# Voltage saturation of a self-heated chalcogenide layer cooled by its electrodes

## Premises and conventions

A layer of thickness $L$ fills $-L/2\le x\le L/2$ between two electrodes. Its temperature is $T$, its electric potential $\varphi$, its electrical conductivity $\sigma$ and its thermal conductivity $\kappa$. The problems use the following premises.

- **P1.** The state is steady, and all quantities depend on $x$ alone. Neither current nor heat passes through the side walls.
- **P2.** The current density is $J=\sigma E$, with the field $E=-d\varphi/dx$, and the heat flux is $q=-\kappa\,dT/dx$. Both $\sigma$ and $\kappa$ are smooth, positive functions of the local temperature and do not depend on the field. Joule heat is the sole heat source, and thermoelectric terms are set to zero.
- **P3.** The electrodes hold both faces of the layer at the same fixed temperature $T_0$. They are equipotentials, and no voltage drops across the contacts.
- **P4.** The thermal conductivity is constant, and $\sigma=\sigma_0\exp[a(T-T_0)]$ with constants $\sigma_0>0$ and $a>0$.

The voltage across the layer is $V>0$. The zero of potential is fixed by $\varphi(-L/2)=V/2$ and $\varphi(L/2)=-V/2$, so the current flows along $+x$ and $J>0$. The highest temperature in the layer is $T_{\max}$, and $\Delta T_{\max}=T_{\max}-T_0$. A *turnover* is a local maximum of $V$ as a function of $J$, beyond which the voltage falls while the current rises.

## Problem 1. The hottest plane

Use P1 to P3. Write down the balance equations for charge and heat. Show that the temperature has a single maximum, that it lies at $x=0$, and that the potential vanishes there.

**Solution.**

In a steady state no charge accumulates, so $dJ/dx=0$ and the same current density crosses every plane. The heat generated in a slice must leave it by conduction:

$$\frac{dq}{dx}=JE,\qquad\text{that is,}\qquad -\frac{d}{dx}\left(\kappa\frac{dT}{dx}\right)=\frac{J^2}{\sigma(T)}. \tag{1}$$

The right side is positive, so $q$ increases strictly with $x$ and has at most one zero. The temperature takes the same value on both faces, so by Rolle's theorem $dT/dx$, and with it $q$, vanishes at some interior point $x_m$. To the left of $x_m$ the flux is negative and the temperature rises with $x$. To the right the flux is positive and the temperature falls. The point $x_m$ is therefore the single maximum.

Equation (1) keeps its form under reflection about $x_m$, and so do the conditions $T=T_{\max}$ and $dT/dx=0$ at that point. By the uniqueness theorem for differential equations with smooth coefficients, the profile equals its mirror image. It thus reaches $T_0$ at equal distances on both sides, which places the maximum at $x_m=0$.

Since $T$ is even in $x$, the field $E=J/\sigma(T)$ is even too, and each half of the layer takes half the voltage. The conditions at the midplane are

$$T(0)=T_{\max},\qquad q(0)=0,\qquad \varphi(0)=0. \tag{2}$$

## Problem 2. Voltage and peak temperature

Use P1 to P3, with arbitrary $\sigma(T)$ and $\kappa(T)$.

(a) Find a first integral of Eq. (1) and the heat flux into each electrode.

(b) Express $V$ through $T_{\max}$, and check the result for constant conductivities.

(c) Show that a given voltage admits at most one current density, and find how that current density depends on $L$.

**Solution.**

(a) Because $J$ is constant, the heat source is a derivative: $JE=-d(J\varphi)/dx$. Equation (1) then says that $q+J\varphi$, the sum of the conducted and the electrical energy flux, is the same in every plane. By Eq. (2) this sum is zero at the midplane, so

$$q=-J\varphi. \tag{3}$$

At $x=L/2$ this gives $q=JV/2$, and at $x=-L/2$ it gives $q=-JV/2$. Each electrode takes up half of the power per unit area, $JV$.

(b) Insert Fourier's law and Ohm's law into Eq. (3):

$$\kappa\frac{dT}{dx}=-\sigma\varphi\frac{d\varphi}{dx}.$$

Division by $\sigma$ separates the variables, $(\kappa/\sigma)\,dT=-\varphi\,d\varphi$, and the coordinate drops out. Integration from the midplane to a plane with temperature $T$ and potential $\varphi$ gives

$$\frac{\varphi^2}{2}=\int_T^{T_{\max}}\frac{\kappa(T')}{\sigma(T')}\,dT'. \tag{4}$$

On either face $T=T_0$ and $\varphi^2=V^2/4$. The result is the Kohlrausch relation

$$V^2=8\int_{T_0}^{T_{\max}}\frac{\kappa(T)}{\sigma(T)}\,dT. \tag{5}$$

It contains neither $L$ nor $J$.

For constant $\sigma$ and $\kappa$, Eq. (5) gives $\Delta T_{\max}=\sigma V^2/(8\kappa)$. In that case the field is uniform, and Eq. (1) can be integrated directly:

$$T-T_0=\frac{\sigma V^2}{2\kappa L^2}\left(\frac{L^2}{4}-x^2\right).$$

At $x=0$ this parabola has the same height, $\sigma V^2/(8\kappa)$.

(c) The integrand of Eq. (5) is positive, so $V$ increases strictly with $T_{\max}$, and a given voltage fixes at most one peak temperature. Equation (4) then fixes $T$ as a function of $\varphi$. Integrating Ohm's law in the form $J\,dx=-\sigma\,d\varphi$ across the layer gives

$$JL=\int_{-V/2}^{V/2}\sigma\big(T(\varphi)\big)\,d\varphi. \tag{6}$$

The right side is determined by $V$. A given voltage therefore admits at most one current density, and that current density is proportional to $1/L$.

Near a turnover, two different currents would belong to the same voltage. Under P1 to P3 there is consequently no turnover, whatever the functions $\sigma(T)$ and $\kappa(T)$ are.

## Problem 3. The saturation voltage

Add premise P4.

(a) Evaluate Eq. (5) and show that the voltage has a finite upper bound.

(b) Find the peak temperature and the peak conductivity as functions of $V$.

(c) Decide whether the bound survives when $\kappa$ is constant but the conductivity cannot exceed some value $\sigma_\infty$.

**Solution.**

(a) With $y=T-T_0$ as the variable of integration,

$$V^2=\frac{8\kappa}{\sigma_0}\int_0^{\Delta T_{\max}}e^{-ay}\,dy,$$

and therefore

$$\boxed{V^2=\frac{8\kappa}{a\sigma_0}\left[1-e^{-a\Delta T_{\max}}\right].} \tag{7}$$

The bracket rises monotonically from 0 towards 1 as $\Delta T_{\max}$ grows. The voltage thus approaches, from below, the saturation voltage

$$\boxed{V_s=\sqrt{\frac{8\kappa}{a\sigma_0}}.} \tag{8}$$

The ratio $\kappa/a$ has the unit W/m and $1/\sigma_0$ has the unit Ω m, so $V_s^2$ has the unit W Ω = V². The thickness does not appear in $V_s$. For $V\ge V_s$, Eq. (7) has no solution with a finite temperature, so no steady state obeying P1 to P4 exists at such a voltage.

(b) Write $v=V/V_s$. Solving Eq. (7) for the temperature rise gives

$$\Delta T_{\max}=-\frac1a\ln\left(1-v^2\right),\qquad \frac{\sigma(T_{\max})}{\sigma_0}=\frac{1}{1-v^2}. \tag{9}$$

For $v\to0$ the leading term is $\Delta T_{\max}=v^2/a=\sigma_0V^2/(8\kappa)$, the constant-conductivity result of Problem 2. For $v\to1$ the temperature rise diverges logarithmically.

(c) If $\sigma\le\sigma_\infty$ at all temperatures, Eq. (5) gives $V^2\ge 8\kappa\,\Delta T_{\max}/\sigma_\infty$. The voltage then grows without bound as the peak temperature does, and there is no saturation voltage.

The two features of Eq. (7) therefore have different origins. The absence of a turnover follows from P1 to P3. The finite bound requires in addition that the integral of $\kappa/\sigma$ converge at high temperature, which P4 ensures.

## Problem 4. Current and profiles in closed form

Use P1 to P4. Define the parameter $u$ by $V=V_s\sin u$ with $0<u<\pi/2$, and let $\theta=a(T-T_0)$. Find $J$, $\varphi(x)$ and $\theta(x)$, and verify that they solve Eq. (1).

**Solution.**

Equation (9) gives the peak value of $\theta$ through $e^{-\theta_{\max}}=\cos^2u$. With $\kappa/(a\sigma_0)=V_s^2/8$, Eq. (4) becomes

$$\frac{\varphi^2}{2}=\frac{V_s^2}{8}\left(e^{-\theta}-\cos^2u\right).$$

In terms of the reduced potential $w=2\varphi/V_s$, the local conductivity is thus

$$\sigma=\sigma_0e^{\theta}=\frac{\sigma_0}{\cos^2u+w^2}. \tag{10}$$

Insert this into $J\,dx=-\sigma\,d\varphi$ and integrate from the midplane, where $w=0$:

$$Jx=-\frac{\sigma_0V_s}{2}\int_0^w\frac{dw'}{\cos^2u+w'^2}=-\frac{\sigma_0V_s}{2\cos u}\arctan\frac{w}{\cos u}. \tag{11}$$

At $x=L/2$ the reduced potential is $w=-\sin u$, and the arctangent equals $-u$. This fixes the current and gives the characteristic in parametric form:

$$V=V_s\sin u,\qquad J=J_0\frac{u}{\cos u},\qquad J_0=\frac{\sigma_0V_s}{L}=\frac1L\sqrt{\frac{8\kappa\sigma_0}{a}}. \tag{12}$$

The scale $J_0$ is the current density that the unheated layer would carry at the voltage $V_s$.

With this $J$, Eq. (11) reads $w=-\cos u\,\tan(2ux/L)$. Equation (10) then gives $e^{-\theta}=\cos^2u/\cos^2(2ux/L)$, so the profiles are

$$\varphi(x)=-\frac{V_s}{2}\cos u\,\tan\frac{2ux}{L},\qquad \theta(x)=2\ln\frac{\cos(2ux/L)}{\cos u}. \tag{13}$$

On the faces they give $\theta=0$ and $\varphi=\mp V/2$ at $x=\pm L/2$, as required. The two sides of Eq. (1) are

$$-\frac{\kappa}{a}\frac{d^2\theta}{dx^2}=\frac{8\kappa u^2}{aL^2\cos^2(2ux/L)},\qquad \frac{J^2}{\sigma}=\frac{\sigma_0V_s^2u^2}{L^2\cos^2(2ux/L)}.$$

They agree because $\sigma_0V_s^2=8\kappa/a$. A steady state therefore exists for every $V<V_s$, and by Problem 2(c) it is unique.

## Problem 5. The shape of the characteristic

Use P1 to P4 and write $j=J/J_0$.

(a) Find the differential resistance per unit area, $dV/dJ$, and its sign.

(b) Find the limiting forms of the characteristic at small and at large current.

(c) Find the power per unit area, and explain with it why $V_s$ does not depend on the thickness.

**Solution.**

(a) Differentiating Eq. (12) gives

$$\frac{dV}{du}=V_s\cos u,\qquad \frac{dJ}{du}=J_0\,\frac{\cos u+u\sin u}{\cos^2u}.$$

The second derivative is positive, and $J$ runs from 0 to infinity as $u$ runs from 0 to $\pi/2$. Every imposed current thus has one steady state. Since $V_s/J_0=L/\sigma_0$, the quotient of the two derivatives is

$$\frac{dV}{dJ}=\frac{L}{\sigma_0}\,\frac{\cos^3u}{\cos u+u\sin u}. \tag{14}$$

It starts at the cold value $L/\sigma_0$, is positive at every finite current, and tends to zero as $J\to\infty$. The voltage saturates without passing through a maximum.

(b) Eliminating $u$ from Eq. (12) gives the explicit characteristic and its expansion at small voltage:

$$j=\frac{\arcsin v}{\sqrt{1-v^2}}=v+\frac23v^3+O(v^5). \tag{15}$$

The linear term is Ohm's law for the cold layer, and the cubic term is the first effect of self-heating.

For large current put $u=\pi/2-\varepsilon$ and let $\varepsilon\to0$. To leading order $j\simeq\pi/(2\varepsilon)$ and $1-v=1-\cos\varepsilon\simeq\varepsilon^2/2$. Equation (9) can be written as $\Delta T_{\max}=(2/a)\ln(j/u)$, because $1/\cos u=j/u$. Hence

$$V\simeq V_s\left(1-\frac{\pi^2}{8j^2}\right),\qquad \Delta T_{\max}\simeq\frac2a\ln\frac{2j}{\pi}\qquad(j\to\infty). \tag{16}$$

The gap between $V$ and $V_s$ closes as the inverse square of the current, while the peak temperature continues to rise as its logarithm.

(c) The product of the two members of Eq. (12) is

$$JV=\frac{8\kappa}{aL}\,u\tan u. \tag{17}$$

At a fixed voltage, and so at a fixed $u$, the power per unit area is proportional to $1/L$. The temperature profile of Eq. (13) depends on position through $x/L$, so its slope at the faces, and with it the heat flux into the electrodes, is proportional to $1/L$ as well. A change of thickness multiplies heating and cooling by the same factor. The same voltage then produces the same peak temperature, and the bound $V_s$ is unchanged. The mean field at saturation, $V_s/L$, does depend on the thickness.

## Problem 6. Where the voltage drops

Use P1 to P4. Find the field at the midplane and at the faces. Then find the width $\delta$ of the zone next to each electrode that takes a quarter of the voltage, and its limit at large current.

**Solution.**

Differentiating the potential in Eq. (13) gives

$$E(x)=\frac{V_s}{L}\,\frac{u\cos u}{\cos^2(2ux/L)}.$$

The field is smallest at the hot midplane and largest at the cold faces, where it takes the values

$$E_{\rm mid}=\frac{V_s}{L}\,u\cos u,\qquad E_{\rm face}=\frac{V_s}{L}\,\frac{u}{\cos u}=\frac{J}{\sigma_0}. \tag{18}$$

As $u\to\pi/2$, the midplane field tends to zero. The face field grows in proportion to $J$, because P3 pins the conductivity there at $\sigma_0$.

The zone at the right electrode begins at the plane $x_1$ where $\varphi=-V/4$. By Eq. (13), $\tan(2ux_1/L)=\tfrac12\tan u$. With $\delta=L/2-x_1$ and the subtraction formula for the arctangent,

$$\delta=\frac{L}{2u}\left[u-\arctan\frac{\tan u}{2}\right]=\frac{L}{2u}\arctan\frac{\sin u\cos u}{1+\cos^2u}. \tag{19}$$

For $u\to0$ this gives $\delta=L/4$, the value for a uniform field. For $u\to\pi/2$ the last arctangent approaches $\cos u$, so

$$\delta\simeq\frac{L\cos u}{2u}=\frac{\sigma_0V_s}{2J},\qquad E_{\rm face}\,\delta\to\frac{V_s}{2}. \tag{20}$$

At large current, half of the voltage therefore drops across two thin zones at the electrodes. Their field grows as $J$ and their width shrinks as $1/J$, so the voltage across them tends to a constant. At a given current density their limiting width does not contain $L$.

## Problem 7. The role of the isothermal faces

Keep P1, P2 and P4, but put a thermal resistance between each face and its electrode. Both faces are now at a common temperature $T_f=T_0+r\,q_f$, where $q_f$ is the heat flux leaving through one face and $r$ is a constant with the unit m² K/W. The electrodes stay at $T_0$, and the contacts still take no voltage. Find the characteristic and show that it has a turnover for every $r>0$.

**Solution.**

Inside the layer, Problems 1 to 4 apply with $T_f$ in place of $T_0$. With $\theta_f=a(T_f-T_0)$, the conductivity at the faces is $\sigma_0e^{\theta_f}$. In Eq. (12) the scale $V_s$ is therefore multiplied by $e^{-\theta_f/2}$ and the scale $J_0$ by $e^{\theta_f/2}$. The parameter $u$ is now defined by $a(T_{\max}-T_f)=-2\ln\cos u$.

The two factors cancel in the product $JV$, so Eq. (17) still holds. Equation (3) gives $q_f=JV/2$, and hence

$$\theta_f=\frac{a\,r\,JV}{2}=4\beta\,u\tan u,\qquad \beta=\frac{\kappa r}{L}. \tag{21}$$

The characteristic and the peak temperature rise become

$$V=V_s\sin u\;e^{-2\beta u\tan u},\qquad J=J_0\frac{u}{\cos u}\,e^{2\beta u\tan u}, \tag{22}$$

$$\Delta T_{\max}=\frac{4\beta u\tan u-2\ln\cos u}{a}. \tag{23}$$

The current still increases strictly with $u$. The voltage is stationary where $d\ln V/du=0$, that is, at the root $u_t$ of

$$\cot u=2\beta\left(\tan u+\frac{u}{\cos^2u}\right). \tag{24}$$

On $0<u<\pi/2$ the left side falls from infinity to zero. For $\beta>0$ the right side rises from zero to infinity. There is thus one root, below which $V$ rises and above which it falls. This is a turnover, and its voltage is $V_t=V(u_t)<V_s$.

At each fixed $u$, the voltage in Eq. (22) decreases when $\beta$ increases, so its maximum $V_t$ decreases too. At fixed $r$, a thinner layer has a larger $\beta$ and therefore a lower turnover voltage. For $r=0$, Eq. (22) reduces to Eq. (12). Both the absence of a turnover and the independence of thickness thus rest on the fixed face temperature of P3.

## Problem 8. A model of a GeSe selector between carbon electrodes

A GeSe selector layer of thickness 20 nm lies between two carbon electrodes at 300 K. The cell is a square of side 500 nm and area $A$. Represent it by a model layer obeying P1 to P4, with the assumed parameters $\kappa$ = 0.25 W/(m K), $\sigma_0$ = 10 S/m and $a$ = 0.02 K⁻¹. The carbon electrodes enter as the ideal isothermal contacts of P3. All results below belong to this model and are not measured properties of GeSe or carbon.

(a) Find the saturation voltage, the mean field at saturation and the current scale $I_0=AJ_0$.

(b) Tabulate the current and the peak temperature rise as the voltage approaches saturation.

(c) A source of voltage $U$ drives the cell through a series resistor $R_L$ = 2000 Ω. Find the operating points for $U$ = 5 V and $U$ = 10 V.

(d) Compare the layer with layers of thickness 10 nm and 40 nm, first with isothermal faces and then with an assumed thermal resistance $r$ = 10⁻⁸ m² K/W at each face.

**Solution.**

(a) Equation (8) gives $V_s$ = 3.16 V. The mean field at saturation is $V_s/L$ = 0.158 V/nm. Equation (12) gives $J_0$ = 1.58 × 10⁵ A/cm², so $I_0$ = 0.395 mA. The resistance of the cold cell is $L/(\sigma_0A)$ = 8000 Ω.

(b) The current $I=AJ$ follows from Eq. (15). The temperature rise and the peak conductivity follow from Eq. (9).

| $V/V_s$ | $V$ (V) | $I$ (mA) | $\Delta T_{\max}$ (K) | $\sigma(T_{\max})/\sigma_0$ |
|---|---|---|---|---|
| 0.5 | 1.58 | 0.239 | 14.4 | 1.33 |
| 0.9 | 2.85 | 1.02 | 83.0 | 5.26 |
| 0.99 | 3.13 | 4.00 | 196 | 50.3 |
| 0.999 | 3.16 | 13.5 | 311 | 500 |

Between the second row and the last, the voltage rises by 11 percent while the current grows by a factor of 13.3.

(c) Kirchhoff's voltage law and Eq. (12) give

$$U=V_s\sin u+R_LI_0\frac{u}{\cos u}.$$

The right side increases continuously and strictly from zero to infinity. Each source voltage therefore has one operating point, which moves without a jump as $U$ is raised. Solving for $u$ and using Eqs. (9), (12), (14), (18) and (19) gives the following values.

| Quantity | $U$ = 5 V | $U$ = 10 V |
|---|---|---|
| $u$ | 1.14 | 1.41 |
| $V$ (V) | 2.87 | 3.12 |
| $I$ (mA) | 1.07 | 3.44 |
| $T_{\max}$ (K) | 386 | 482 |
| $dV/dI$ (Ω) | 412 | 21.9 |
| $E_{\rm mid}$ (V/nm) | 0.0757 | 0.0360 |
| $E_{\rm face}$ (V/nm) | 0.426 | 1.38 |
| $\delta$ (nm) | 2.76 | 1.10 |

Both source voltages exceed $V_s$, yet the layer voltage stays below $V_s$ and the resistor takes the remainder. The differential resistance is positive at both points.

(d) With isothermal faces, $V_s$ is the same for all three layers. At $V$ = 2.85 V each has the temperature rise 83.0 K, and the current scales as $1/L$. With the interface resistance, Eq. (24) gives $u_t$ and Eq. (22) gives the turnover voltage.

| $L$ (nm) | $V_s$ (V) | $I$ at 2.85 V for $r=0$ (mA) | $\beta$ | $V_t$ (V) |
|---|---|---|---|---|
| 10 | 3.16 | 2.03 | 0.250 | 1.52 |
| 20 | 3.16 | 1.02 | 0.125 | 1.87 |
| 40 | 3.16 | 0.508 | 0.0625 | 2.19 |

With the assumed interface resistance, the 20 nm layer turns over at 1.87 V and 0.703 mA, where Eq. (23) gives a peak temperature rise of 70.8 K. With both faces held at $T_0$ ($r=0$), the same model selector has no turnover: its voltage rises monotonically with the current towards $V_s$ = 3.16 V, a value independent of its thickness.

The plot below shows the voltage against the current for the 20 nm layer, from Eq. (12) for isothermal faces and from Eq. (22) for the assumed $r$ = 10⁻⁸ m² K/W and for one tenth of that value. All three curves start with the slope of the cold resistance, 8000 Ω, but only the one for $r=0$ keeps rising towards $V_s$. The other two pass through a maximum and then fall, and the larger interface resistance brings the turnover to a lower voltage and a lower current.

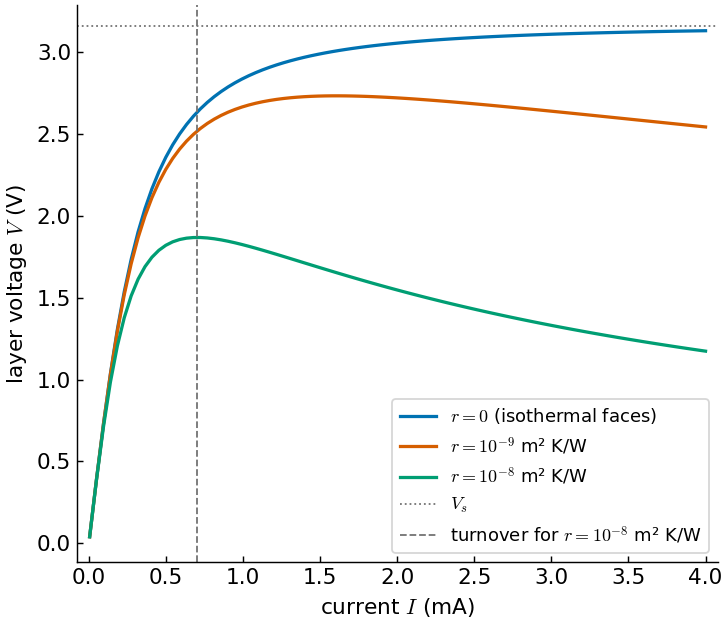

